# Scharfetter–Gummel current error when the node potentials are computed too

## Result and premises

- One dimension, steady state, uniform spacing $h$, electrons with Boltzmann statistics and the Einstein relation.
- Constant $D$, no recombination, smooth potential. Densities and potentials at both contacts are given.
- $\psi$ is the electrostatic potential in units of $k_BT/q$. $J$ is the electron current density along $x$.
- Weighted average: $\langle f\rangle=\int f e^{-\psi}dx\,/\int e^{-\psi}dx$, taken over the channel.

If the node potentials are exact,

$$\frac{J_h}{J}-1=\frac{h^2}{12}\langle\psi''\rangle+O(h^3).$$

**Assumption examined:** exact node potentials. The three-point Poisson scheme used below, with the right-hand side taken at the node, supplies nodes with an error of order $h^2$, the same order as the result.

## Where the assumption enters

With $u=ne^{-\psi}$ the current is

$$J=qD\,(n'-n\psi')=qD\,e^{\psi}u'.$$

$J$ is constant, so integration between the contacts gives $J\int e^{-\psi}dx=qD\,\Delta u$.

The Scharfetter–Gummel flux solves the same equation in each cell with a linear potential. Let $\psi_h$ be the piecewise linear function through the computed nodes. The cell currents are equal, the differences of $u$ telescope, and $J_h\int e^{-\psi_h}dx=qD\,\Delta u$. Hence

$$\frac{J_h}{J}=\frac{\int e^{-\psi}dx}{\int e^{-\psi_h}dx}=1+\langle\psi_h-\psi\rangle+\dots$$

The difference $\psi_h-\psi$ has two parts:

1. **Curvature inside the cell.** The chord lies above the curve by $\tfrac12\psi''(x-x_i)(x_{i+1}-x)$ to leading order. Its cell mean is $h^2\psi''/12$.
2. **Node error** $\delta(x)$, of order $h^2$ and smooth. Interpolating it linearly changes it by $O(h^4)$.

So, to order $h^2$,

$$\frac{J_h}{J}-1=\varepsilon_1+\varepsilon_2,\qquad \varepsilon_1=\frac{h^2}{12}\langle\psi''\rangle,\qquad \varepsilon_2=\langle\delta\rangle.$$

Exact nodes set $\varepsilon_2=0$. Without them, $\delta$ has to come from the Poisson scheme.

## Model of the barrier

Take a silicon film of thickness $t_s$ under a gate oxide of thickness $t_{ox}$, with these premises:

- the potential $V$ is uniform over the film depth;
- no flux leaves through the back surface;
- fixed and mobile charge in the film are dropped (subthreshold model).

Let $V_g$ be the gate potential corrected for the flat-band offset. Gauss's law on a slice of film gives

$$V''=\frac{V-V_g}{\lambda^2},\qquad \lambda^2=\frac{\epsilon_s t_s t_{ox}}{\epsilon_{ox}}.$$

Set $\varphi=q(V-V_g)/k_BT$, $s=x/\lambda$, $\eta=h/\lambda$ and $A=L/2\lambda$, with $x=0$ at mid-channel. $\varphi$ differs from $\psi$ by a constant, which cancels in the averages. Take the limit of small drain bias, where $J_h/J$ is the ratio of conductances and both ends have $\varphi=b>0$:

$$\varphi=b\,\frac{\cosh s}{\cosh A}.$$

The minimum of $\varphi$ at $s=0$ is the top of the electron barrier. Since $\psi''=\varphi/\lambda^2$,

$$\varepsilon_1=\frac{\eta^2}{12}\langle\varphi\rangle.$$

## First correction, derived

The three-point scheme with the right-hand side taken at the node is

$$\varphi_{i+1}-2\varphi_i+\varphi_{i-1}=\eta^2\varphi_i.$$

Insert $\varphi_i=b\cosh(\kappa s_i)/\cosh(\kappa A)$, which meets both boundary values. The left side equals $4\sinh^2(\kappa\eta/2)\,\varphi_i$, so

$$\kappa=\frac2\eta\,\operatorname{arsinh}\frac\eta2=1-\frac{\eta^2}{24}+O(\eta^4).$$

The computed potential decays too slowly from the contacts into the channel. Differentiating with respect to $\kappa$ at $\kappa=1$ gives

$$\delta=\frac{\eta^2}{24}\,\varphi\,(A\tanh A-s\tanh s)\ge0.$$

The average of the last term follows by parts. Since $\varphi'(s)=\varphi\tanh s$,

$$\frac{d}{ds}\left(se^{-\varphi}\right)=e^{-\varphi}-s\,\varphi\tanh s\;e^{-\varphi}.$$

Integration from $0$ to $A$ gives $\langle\varphi\,s\tanh s\rangle=1-r$, with $r=Ae^{-b}/\int_0^A e^{-\varphi}ds$. Therefore

$$\boxed{\;\varepsilon_2=\frac{\eta^2}{24}\Big[A\tanh A\,\langle\varphi\rangle-1+r\Big]\;}$$

and

$$\frac{\varepsilon_2}{\varepsilon_1}=\frac12\left[A\tanh A-\frac{1-r}{\langle\varphi\rangle}\right].$$

The spacing cancels in this ratio: refining the mesh reduces both terms together and leaves their proportion unchanged.

## Size at the barrier top

Inputs:

- $T=$ 300 K, $L=$ 20 nm, $h=$ 1 nm, $t_s=$ 5 nm, $t_{ox}=$ 1 nm.
- Silicon: relative permittivity 11.7 (compiled value, Ioffe Institute).
- Assumed: oxide relative permittivity 3.9; contact potential 0.6 V above $V_g$.

These give $\lambda=$ 3.87 nm, $A=$ 2.58, $b=$ 23.2, $\varphi(0)=$ 3.49, $\langle\varphi\rangle=$ 3.96 and $r=$ 1.1 × 10⁻⁸.

| Contribution to $J_h/J-1$ | Value (%) |
|---|---|
| Curvature inside cells, $\varepsilon_1$ | 2.20 |
| Node error, $\varepsilon_2$ | 2.53 |
| Sum | 4.73 |
| Direct evaluation of the discrete current | 4.84 |

The correction is 1.15 times the original term. Both are positive: the computed barrier is too low and the current too high. These are values of the model, since they rest on the assumed parameters.

The node error is smaller than the curvature term in short channels and larger in long ones. Both contributions are plotted against $L$ for $h=$ 1 nm, $t_s=$ 5 nm and $t_{ox}=$ 1 nm, with the temperature, permittivities and contact potential as above. The curves cross at a channel length somewhat below the 20 nm of the table.

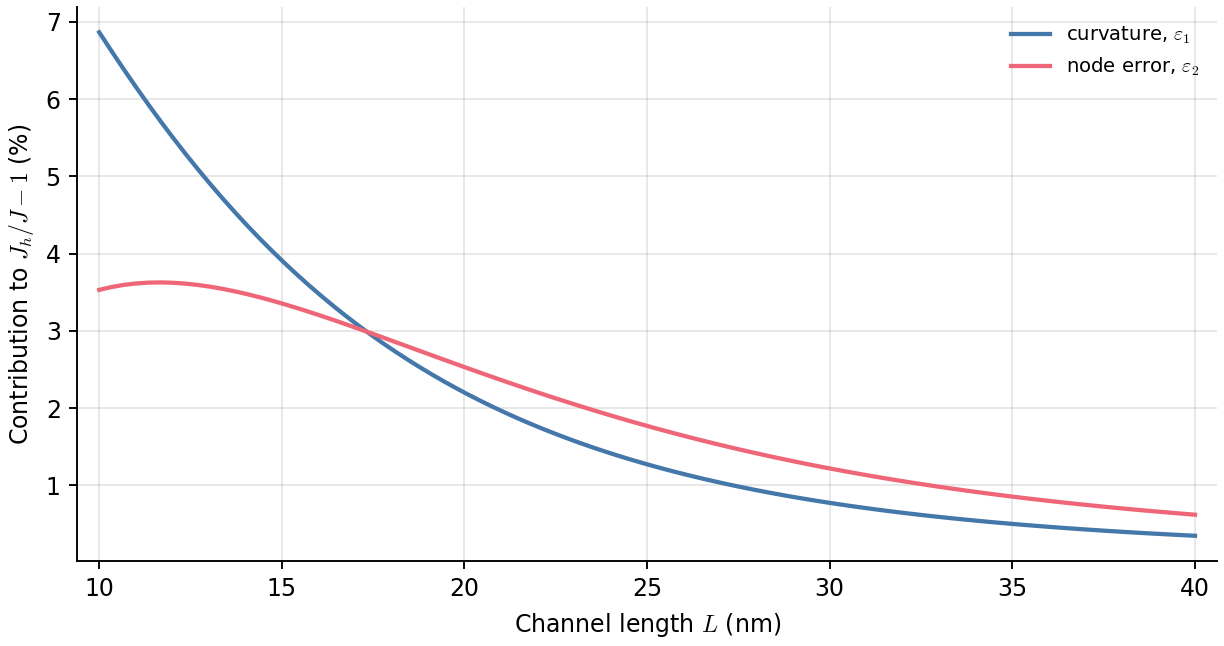

For a first-order error of 1 %, $\varepsilon_1$ alone would allow $h=$ 0.674 nm. The sum requires $h=$ 0.460 nm.

## Two changes to the Poisson scheme

**Fitted coefficient.** Replace $\eta^2$ in the three-point scheme by $4\sinh^2(\eta/2)$. Then $\kappa=1$, the nodes of this model are exact, and $\varepsilon_1$ alone remains at order $h^2$.

**Distributed right-hand side.** Replace $\varphi_i$ on the right by $(\varphi_{i+1}+4\varphi_i+\varphi_{i-1})/6$. The same insertion gives

$$\sinh^2\frac{\kappa\eta}{2}=\frac{\eta^2/4}{1-\eta^2/6},\qquad \kappa=1+\frac{\eta^2}{24}+O(\eta^4).$$

The node error changes sign, and the first-order sum becomes $\varepsilon_1-\varepsilon_2=$ −0.33 %. The current is now too low at this order, although the Scharfetter–Gummel flux formula is unchanged.

The order-$h^2$ current error therefore belongs to the pair of schemes. The curvature term gives it alone when the node error has zero weighted average at that order.